# Where bare silicon stops etching and starts oxidising in trace O₂

Hot silicon in dilute O₂ can lose atoms as SiO gas (active oxidation) or cover itself with SiO₂ (passive oxidation). I start from a bare wafer and look for the O₂ pressure at which oxide can first form.

**Premises and conventions.**

- O₂ and SiO are traces in N₂, which I treat as inert. They do not react with each other in the gas.
- The gas next to the wafer is at the wafer temperature $T$ and at uniform total pressure $P$.
- "Viscous regime" means that the mean free path is much shorter than the boundary layers, so Fick's law holds. It does not mean that viscosity sets the velocity profile.
- Subscripts O and S denote O₂ and SiO. The distance from the wafer is $y$, and fluxes $J$ are positive magnitudes in molecules per area and time.
- $p_{\rm O}$ is the O₂ pressure far from the wafer, and $p_{\rm S}$ is the SiO pressure at its surface.

## Problem 1. How thick is a boundary layer?

Carrier gas flows onto the wafer with normal velocity $v_y=-ay$ and radial velocity $v_r=ar/2$, where $a$ is a constant strain rate. This is inviscid stagnation flow. Find the effective layer thickness $\delta$ for a trace gas of diffusivity $D$, defined by $J=D\,\Delta p/(k_BT\,\delta)$, where $\Delta p$ is the magnitude of the pressure difference between surface and far gas.

**Solution.** I take the partial pressure $p$ to depend on $y$ alone. Steady convection and diffusion then give

$$D\,p''+a\,y\,p'=0 ,\qquad p'(y)=p'(0)\,e^{-ay^2/(2D)} .$$

Integrating from the surface to the far gas,

$$p(\infty)-p(0)=p'(0)\int_0^\infty e^{-ay^2/(2D)}\,dy=p'(0)\sqrt{\frac{\pi D}{2a}} .$$

At the surface $v_y=0$, so the flux there is diffusive, with magnitude $D|p'(0)|/(k_BT)$. Comparing with the definition,

$$\delta=\sqrt{\frac{\pi D}{2a}}\;\propto\;D^{1/2}.$$

Both gases see the same $a$, hence $\delta_{\rm S}/\delta_{\rm O}=(D_{\rm S}/D_{\rm O})^{1/2}$.

## Problem 2. What SiO pressure builds up at the bare surface?

Every O₂ molecule that arrives reacts by $2\,\mathrm{Si}+\mathrm{O_2}\to2\,\mathrm{SiO(g)}$. The O₂ pressure at the surface and the SiO pressure far away are both taken as zero. Find $p_{\rm S}$.

**Solution.** Oxygen atoms do not accumulate on the bare surface. Each O₂ brings two and each SiO removes one, so $J_{\rm S}=2J_{\rm O}$:

$$\frac{D_{\rm S}\,p_{\rm S}}{k_BT\,\delta_{\rm S}}=2\,\frac{D_{\rm O}\,p_{\rm O}}{k_BT\,\delta_{\rm O}} .$$

With the thickness ratio from Problem 1,

$$p_{\rm S}=2\left(\frac{D_{\rm O}}{D_{\rm S}}\right)^{1/2}p_{\rm O}.$$

The strain rate has cancelled. Faster gas flow raises both fluxes by the same factor and leaves $p_{\rm S}$ unchanged.

## Problem 3. What SiO pressure can silicon and its oxide sustain together?

Find the equilibrium pressure $p_{\rm eq}$ for $\mathrm{Si(s)}+\mathrm{SiO_2(s)}\rightleftharpoons2\,\mathrm{SiO(g)}$, and the direction of reaction on either side of it.

**Solution.** For pure solids of unit activity and ideal SiO gas, the reaction Gibbs energy at SiO pressure $p_{\rm S}$ is

$$\Delta G=\Delta G^\circ+2RT\ln\frac{p_{\rm S}}{p^\circ},\qquad \Delta G^\circ=\Delta H^\circ-T\Delta S^\circ ,$$

per mole of reaction as written, with $p^\circ$ = 100000 Pa. Setting $\Delta G=0$,

$$p_{\rm eq}=p^\circ\exp\!\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{2RT}\right).$$

The 2 in the exponent comes from the two SiO molecules. Eliminating $\Delta G^\circ$ gives $\Delta G=2RT\ln(p_{\rm S}/p_{\rm eq})$. For $p_{\rm S}<p_{\rm eq}$ oxide touching silicon tends to turn into SiO gas. For $p_{\rm S}>p_{\rm eq}$ the reverse reaction is favoured, and SiO can deposit Si and SiO₂.

## Problem 4. Where is the active-to-passive boundary?

Combine the last two results.

**Solution.** Raising $p_{\rm O}$ raises $p_{\rm S}$ in proportion. Oxide becomes thermodynamically possible on the bare wafer when $p_{\rm S}$ reaches $p_{\rm eq}$. Taking this onset as the boundary, with no nucleation barrier,

$$\boxed{\,p_{\rm O,crit}=\frac12\left(\frac{D_{\rm S}}{D_{\rm O}}\right)^{1/2}p_{\rm eq}\,}$$

This is Wagner's criterion. Stoichiometry supplies the factor 1/2. The diffusivity ratio enters once through Fick's law and is partly offset by the layer thicknesses, which leaves the square root.

## Problem 5. What is the diffusivity ratio in N₂?

Estimate $D_{\rm S}/D_{\rm O}$ from molecular masses.

**Solution.** I use the first Chapman–Enskog approximation for hard spheres in a dilute gas:

$$D_i=\frac{3}{8n\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu_i}},\qquad \mu_i=\frac{m_im_{\rm N}}{m_i+m_{\rm N}},\qquad n=\frac{P}{k_BT}.$$

Here $m_{\rm N}$ is the mass of N₂. I assume the same collision diameter $\sigma$ = 0.4 nm for both pairs, so it cancels in the ratio:

$$\frac{D_{\rm S}}{D_{\rm O}}=\sqrt{\frac{m_{\rm O}(m_{\rm S}+m_{\rm N})}{m_{\rm S}(m_{\rm O}+m_{\rm N})}} .$$

With $m_{\rm S}$ = 44.084 amu, $m_{\rm O}$ = 31.998 amu and $m_{\rm N}$ = 28.014 amu, the ratio is 0.934. Its square root, the factor in the boundary, is 0.966. In this model neither depends on temperature or pressure.

## Problem 6. Does a no-slip wall change the answer?

Replace the flow by $v_r=b\,r\,y$ and $v_y=-b\,y^2$, with constant $b$. This satisfies continuity and vanishes at the wall. Find the new boundary.

**Solution.** Now $Dp''+by^2p'=0$, and the same integration gives

$$\delta=\int_0^\infty e^{-by^3/(3D)}\,dy=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{b}\right)^{1/3}.$$

The thickness ratio is $(D_{\rm S}/D_{\rm O})^{1/3}$, so the flux balance yields

$$p_{\rm O,crit}^{\text{no-slip}}=\frac12\left(\frac{D_{\rm S}}{D_{\rm O}}\right)^{2/3}p_{\rm eq}.$$

Relative to the boxed result this is a factor $(D_{\rm S}/D_{\rm O})^{1/6}$ = 0.9887, a reduction of 1.1 percent for the ratio of Problem 5. I keep the square-root form below.

## Problem 7. Will a wafer stay bare in an N₂ anneal with trace O₂?

The anneal runs at 1200 °C and 1 atm, with 50 ppm O₂ by mole fraction. Find the boundary, decide which side the wafer is on, and find where it crosses over during a slow cool-down.

**Solution.** For the equilibrium I assume temperature-independent values $\Delta H^\circ$ = 680 kJ/mol and $\Delta S^\circ$ = 330 J/(mol K). The numbers that follow therefore belong to this model.

*Regime check.* With an assumed strain rate $a$ = 10 s⁻¹, the O₂ layer is 5.17 mm thick and the SiO layer 4.99 mm. The mean free path of species $i$ in N₂ is

$$\lambda_i=\frac{1}{n\pi\sigma^2\sqrt{1+m_i/m_{\rm N}}},$$

which gives 0.273 µm for O₂ and 0.249 µm for SiO. Each is less than a thousandth of its layer, so the viscous-regime premise is met.

*Boundary.* At $T$ = 1473.15 K:

| Quantity | Value |
|---|---|
| $p_{\rm eq}$ | 36.6 Pa |
| $p_{\rm O,crit}$ | 17.7 Pa |
| critical O₂ fraction | 174 ppm |

*Verdict.* The anneal has $p_{\rm O}$ = 5.07 Pa, below the boundary. The surface SiO pressure is 10.5 Pa, below $p_{\rm eq}$, so the model wafer stays bare and loses silicon. Each departing SiO carries one Si atom. For an assumed atom density $n_{\rm Si}$ = 5 × 10²² cm⁻³, the surface recedes at

$$\frac{J_{\rm S}}{n_{\rm Si}}=\frac{2D_{\rm O}\,p_{\rm O}}{k_BT\,\delta_{\rm O}\,n_{\rm Si}},$$

or 0.328 nm/s. Unlike the boundary, this rate depends on $a$.

*Cool-down.* The O₂ fraction and total pressure stay fixed, and the steady-state balance is taken to hold at each temperature. Then $p_{\rm S}$ stays constant while $p_{\rm eq}$ falls, because $\Delta H^\circ>0$. Setting them equal,

$$T_\times=\frac{\Delta H^\circ}{\Delta S^\circ-2R\ln(p_{\rm S}/p^\circ)} ,$$

which is 1137 °C. Above this temperature the bare wafer is on the active side, and below it on the passive side.

The critical O₂ pressure climbs steeply with temperature and meets the constant $p_{\rm O}$ of the anneal at $T_\times$. The curve is the boxed boundary for $\Delta H^\circ$ = 680 kJ/mol and $\Delta S^\circ$ = 330 J/(mol K), and the horizontal line is 50 ppm O₂ at a total pressure of 1 atm. Points below the curve are on the active side, points above it on the passive side.

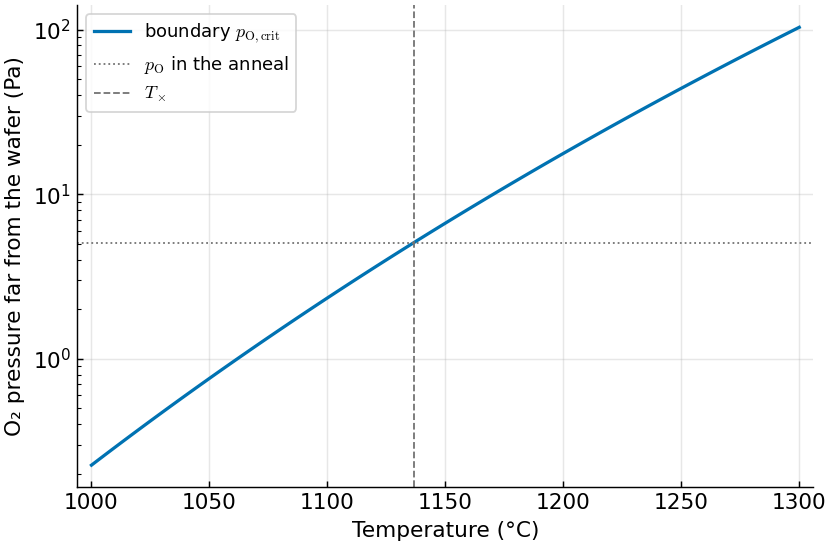

*Sensitivity.* Raising $\Delta H^\circ$ by an assumed 10 kJ/mol at fixed $\Delta S^\circ$ divides the critical pressure at the anneal temperature by $\exp[\delta H/(2RT)]$ = 1.50, where $\delta H$ is the increase. The same change made to the diffusivity ratio would require dividing it by the square of that factor.